Silicon conductivity for minimum slow-wave attenuation: comments in the margin

THE STATEMENT

A wide metal line lies on a dielectric film of thickness b and real permittivity ε. Under the film is silicon of thickness h, conductivity σ and lattice permittivity ε_s, and under the silicon a metal ground plane. In the weak-loss slow-wave regime the attenuation constant α has a minimum as a function of σ:

σ_opt = (1/h) √[3ε(b+h)/(μ₀b)]

α_min = ω²μ₀εh²/(√3 b)

Here α refers to the amplitude, in nepers per length, so the power falls as exp(−2αz).

Comment 1, on "wide line". The width is taken as so large compared with b+h that the fields under the line do not depend on the sideways coordinate y, and fringing fields are left out. All powers below are per unit width. The width multiplies the power carried and the power lost alike, and so it cancels from α.

Comment 2, on axes and signs. The x axis points upward. Silicon fills 0 < x < h, the film fills h < x < h+b, and perfect metals bound the stack at x = 0 and x = h+b. Fields are peak phasors with the factor exp[j(ωt − βz)], where β = β′ − jα. The wave has the components H_y, E_x and E_z. Both layers have permeability μ₀. Maxwell's equations then read

(A) jβH_y = (σ + jωε)E_x
(B) ∂H_y/∂x = (σ + jωε)E_z
(C) ∂E_z/∂x = jωμ₀H_y − jβE_x

with σ = 0 in the film, and with ε_s in place of ε in the silicon.

FIRST DERIVATION: POWER BALANCE

Comment 3, on "the silicon stops the electric field but not the magnetic field". This is the slow-wave picture, and it needs two separate inequalities. Film and silicon carry the same transverse total current, because H_y is continuous and (A) ties that current to H_y. If ωε_s ≪ σ, the transverse field in the silicon is therefore jωεE/σ, where E is the transverse field in the film. It is small compared with E if ωε ≪ σ. The magnetic field, in contrast, is uniform through the silicon if the longitudinal current there is too weak to change it. Comment 6 puts that condition into symbols.

Comment 4, on the phase constant. Take H_y = H, uniform over both layers. In the film, (A) gives

βH = ωεE.

Integrate (C) from x = 0 to x = h+b. The field E_z vanishes at both metals, so the left side is zero. With E_x counted in the film alone,

βEb = ωμ₀(b+h)H.

The product of these two relations gives

β₀² = ω²μ₀ε(b+h)/b.

The film alone stores the electric energy, while both layers store the magnetic energy. That is the origin of the factor (b+h)/b.

Comment 5, on the transverse loss. From (A), the transverse field in the silicon has the magnitude β₀H/σ and does not depend on x. The time-averaged loss per unit area of the line is

P_t = ½σ(β₀H/σ)²h = β₀²H²h/(2σ).

It falls as σ rises, because a fixed displacement current from the film must cross the silicon as conduction current.

Comment 6, on the longitudinal loss and its factor 3. In the silicon the last term of (C) equals β₀²H/σ. Compared with ωμ₀H it has the relative size β₀²/(ωμ₀σ) = ωε(b+h)/(σb). If this is small, (C) integrates from the ground plane to

E_z = jωμ₀Hx.

This field is zero at the ground plane and largest at the film. Its loss is

P_l = ½σ ∫₀ʰ (ωμ₀Hx)² dx = σω²μ₀²H²h³/6.

The mean of x² over the silicon is h²/3, and this is the source of the 3 under the root in σ_opt. By (B), the current σE_z changes H across the silicon by the relative amount ωμ₀σh²/2. The assumption of a uniform H therefore requires ωμ₀σh² ≪ 1. In the film E_z falls linearly back to zero at the line, and there (B) changes H by the relative amount ω²μ₀εhb/2, which must be small as well.

Comment 7, on adding the two losses. The Joule loss density is ½σ(|E_x|² + |E_z|²), since the two components are perpendicular. No cross term appears, whatever their relative phase.

Comment 8, on the power carried. In the film the power flow is

P = ½EHb = β₀H²b/(2ωε).

In the silicon E_x = jβ₀H/σ is a quarter period out of phase with H, so its time-averaged contribution is zero at this order.

Comment 9, on the attenuation. Power conservation gives dP/dz = −(P_t + P_l), and P falls as exp(−2αz). Hence α = (P_t + P_l)/(2P). Inserting the three powers and using β₀² from comment 4 gives

α = ½β₀(p + q)

p = ωμ₀σh³/[3(b+h)] (longitudinal)

q = ωεh/(σb) (transverse)

Comment 10, on "balancing the losses". Equal losses need not mean least loss, but here they do, because p is proportional to σ and q to 1/σ. Their product

pq = ω²μ₀εh⁴/[3b(b+h)]

does not contain σ. Write p + q = (√p − √q)² + 2√(pq). The second term is fixed and the square vanishes at p = q, so the sum is least there. Solving p = q for σ gives

σ² = 3ε(b+h)/(μ₀bh²),

which is σ_opt squared. The attenuation at this point is

α_min = β₀√(pq) = ω √[μ₀ε(b+h)/b] · ωh² √{μ₀ε/[3b(b+h)]} = ω²μ₀εh²/(√3 b).

The factor b+h cancels between the two roots. This completes the first derivation.

SECOND DERIVATION: THE MODE EQUATION AT LOW FREQUENCY

Comment 11, on starting without a picture of the fields. This route solves the layered guide as a boundary-value problem and lets the frequency decide which terms matter. Write the complex permittivity of the silicon as ε̂ = ε_s − jσ/ω. Equations (A) to (C) combine in each layer to

∂²H_y/∂x² = −k²H_y,

with k_s² = ω²μ₀ε̂ − β² in the silicon and k_f² = ω²μ₀ε − β² in the film. By (B), E_z is proportional to ∂H_y/∂x divided by the permittivity of the layer. It must vanish at both metals, so

silicon: H_y = C₁ cos(k_s x)
film: H_y = C₂ cos[k_f(b+h−x)].

Comment 12, on joining the layers. At x = h both H_y and E_z are continuous:

C₁ cos(k_s h) = C₂ cos(k_f b)
−(k_s/ε̂) C₁ sin(k_s h) = (k_f/ε) C₂ sin(k_f b).

Dividing the second line by the first gives the mode equation

(k_s/ε̂) tan(k_s h) + (k_f/ε) tan(k_f b) = 0.

Up to this point no term has been dropped.

Comment 13, on what is small. Hold σ, ε_s, ε, b and h fixed and let ω tend to zero. Seek the root for which β²/ω² stays finite. Then k_f² is of order ω². In the silicon, ω²μ₀ε̂ contains −jωμ₀σ, so k_s² is of order ω, while 1/ε̂ = jω/σ + O(ω²) is of order ω too. Use the series

k tan(kd) = k²d + k⁴d³/3 + O(k⁶)

and keep every term up to ω³.

Comment 14, on the terms one by one.

Film, first term: k_f²b/ε = ω²μ₀b − β²b/ε.

Film, second term: proportional to k_f⁴, hence of order ω⁴, and dropped.

Silicon, first term: k_s²h/ε̂ = ω²μ₀h − β²h/ε̂ = ω²μ₀h − jωβ²h/σ + O(ω⁴).

Silicon, second term: k_s⁴/ε̂ = ω⁴μ₀²ε̂ − 2ω²μ₀β² + β⁴/ε̂. The first part contains −jω³μ₀²σ and the rest is of order ω⁴ or higher. The term is therefore −jω³μ₀²σh³/3 + O(ω⁴).

Silicon, third term: k_s⁶/ε̂ is of order ω⁴, and dropped.

The lattice permittivity ε_s has dropped out of every retained term.

Comment 15, on the propagation constant. Collecting the retained terms gives

β²(b/ε + jωh/σ) = ω²μ₀(b+h) − jω³μ₀²σh³/3.

To first order in ω beyond the leading term,

β² = β₀²(1 − jωτ)

τ = μ₀σh³/[3(b+h)] + εh/(σb)

with the same β₀² = ω²μ₀ε(b+h)/b as before, now obtained as a limit. The square root gives β = β₀(1 − jωτ/2), and with β = β′ − jα,

α = ½β₀ωτ.

Comment 16, on the minimum by differentiation. Neither β₀ nor ω depends on σ, so it is enough to minimise τ:

dτ/dσ = μ₀h³/[3(b+h)] − εh/(bσ²) = 0.

This gives σ² = 3ε(b+h)/(μ₀bh²). The second derivative, 2εh/(bσ³), is positive, so the point is a minimum. There the two parts of τ are equal, τ = 2h² √{μ₀ε/[3b(b+h)]}, and

α_min = ½β₀ωτ = ω²μ₀εh²/(√3 b).

This completes the second derivation.

COMMENTS ON THE RESULT

Comment 17, on "minimum". It is a local minimum, inside the slow-wave regime. At σ = 0 the model contains no dissipation at all, and α is zero. That point lies outside the regime, because ωε_s ≪ σ fails on the way to it.

Comment 18, on frequency. Both parts of τ are free of ω, so σ_opt is the same at each frequency inside the regime, while α_min grows as ω².

Comment 19, on a missed target. With s = σ/σ_opt the attenuation is

α/α_min = ½(s + 1/s).

A conductivity three times too high and one three times too low both give 5/3 of the minimum.

Comment 20, on thinning. At fixed b, ε and ω, halving h divides α_min by 4, provided that σ is set anew to the σ_opt of the thinner silicon.

NUMBERS FOR A THINNED STACK

Comment 21, on the inputs. The model has a SiCOH-type film of b = 2 µm on h = 50 µm of doped silicon at 1 GHz. The relative permittivity of the film is assumed to be 2.7, and the film is taken as lossless. For the silicon lattice the compiled static dielectric constant 11.7 at 300 K (Ioffe Institute) is used. The results belong to this model.

Optimum conductivity: 770 S/m
Corresponding resistivity: 0.130 Ω cm
Phase constant β₀: 176 rad/m
Minimum attenuation: 0.856 Np/m, or 0.0743 dB/cm

The phase velocity ω/β₀ is 0.119 times the speed of light in vacuum. A plane wave in lossless silicon of the stated dielectric constant would travel at 0.292 times that speed. The guided wave is thus slower than a plane wave in the film or in lossless silicon, since the film has the lower permittivity of the two.

Which of the two losses sets the attenuation on either side of σ_opt? The plot shows α from the power balance and its two parts against σ, with b = 2 µm, h = 50 µm, a relative film permittivity of 2.7 and a frequency of 1 GHz held fixed. The transverse part dominates below σ_opt and the longitudinal part above it; they cross at σ_opt, where their sum is least.

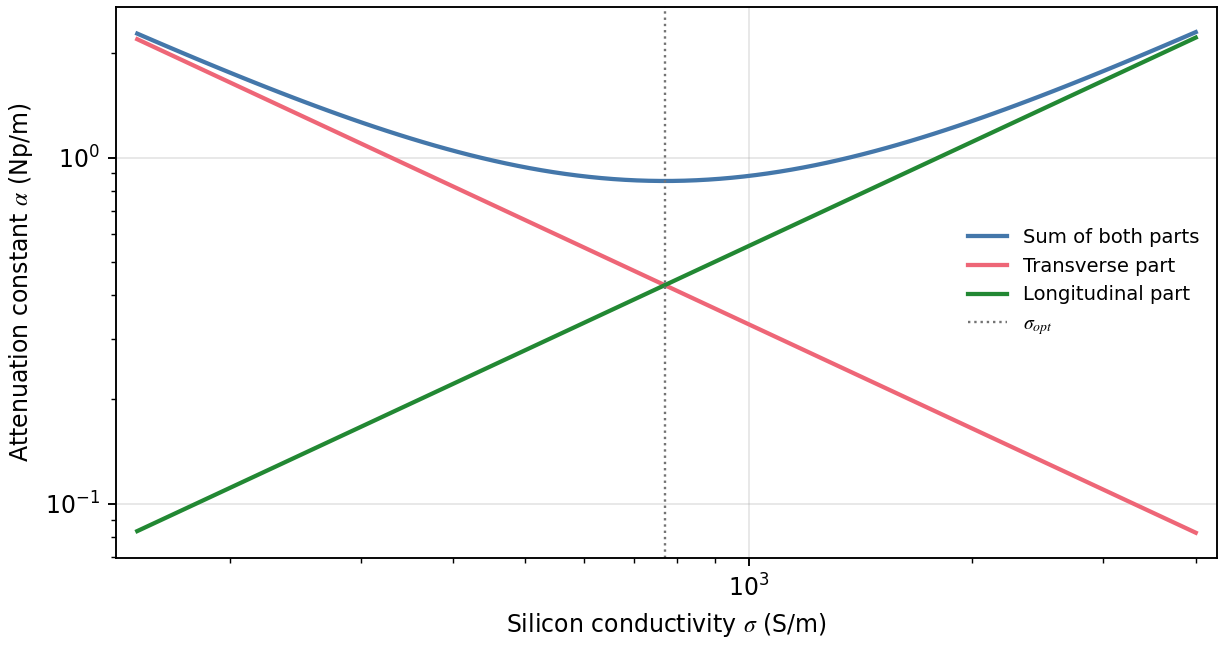

Comment 22, on checking the regime. The four ratios required to be small in the first derivation are, at σ_opt:

ωε_s/σ = 8.45 × 10⁻⁴
ωμ₀σh² = 0.0152
ωε(b+h)/(σb) = 0.00507
ω²μ₀εhb = 1.19 × 10⁻⁷

Each is below 1/50. The inequality ωε ≪ σ of comment 3 follows from the third, since (b+h)/b exceeds 1.

Comment 23, on a check against the full mode equation. The equation of comment 12, with ε_s kept and no series used, is solved numerically for β², its real and imaginary parts being taken in turn. For the same stack this gives:

σ = σ_opt/3: α = 1.426 Np/m
σ = σ_opt: α = 0.8558 Np/m
σ = 3σ_opt: α = 1.426 Np/m

The middle value agrees with the formula for α_min to within one part in 1000. The outer two agree with 5/3 of α_min to within two parts in 1000.

WHAT EACH ROUTE ASSUMES

Comment 24, on the shared premises. Both routes take fields independent of y, perfect metals, a lossless film, and homogeneous silicon with a real conductivity that does not depend on frequency. Both layers have permeability μ₀. Loss in the metals would add to α and is outside the model.

Comment 25, on the power balance. This route assumes the form of the fields beforehand: a uniform magnetic field in both layers, and a transverse electric field that is large in the film and weak in the silicon. The four small ratios of comment 22 justify that form. The losses are then computed from the undisturbed fields, so α is obtained to leading order in the loss. In return, the route shows where the heat is released: the transverse part evenly through the silicon, the longitudinal part with a density that grows as x² towards the film.

Comment 26, on the mode equation. This route assumes no field profile. It assumes that σ and the other parameters stay fixed while ω tends to zero, and it selects the root with finite β²/ω². The uniform magnetic field is then a consequence: k_s h and k_f b tend to zero, and both cosines tend to 1. The power carried and the power lost are never computed. The two routes share Maxwell's equations and the boundary conditions, and they meet again in the same α(σ), since ωτ = p + q.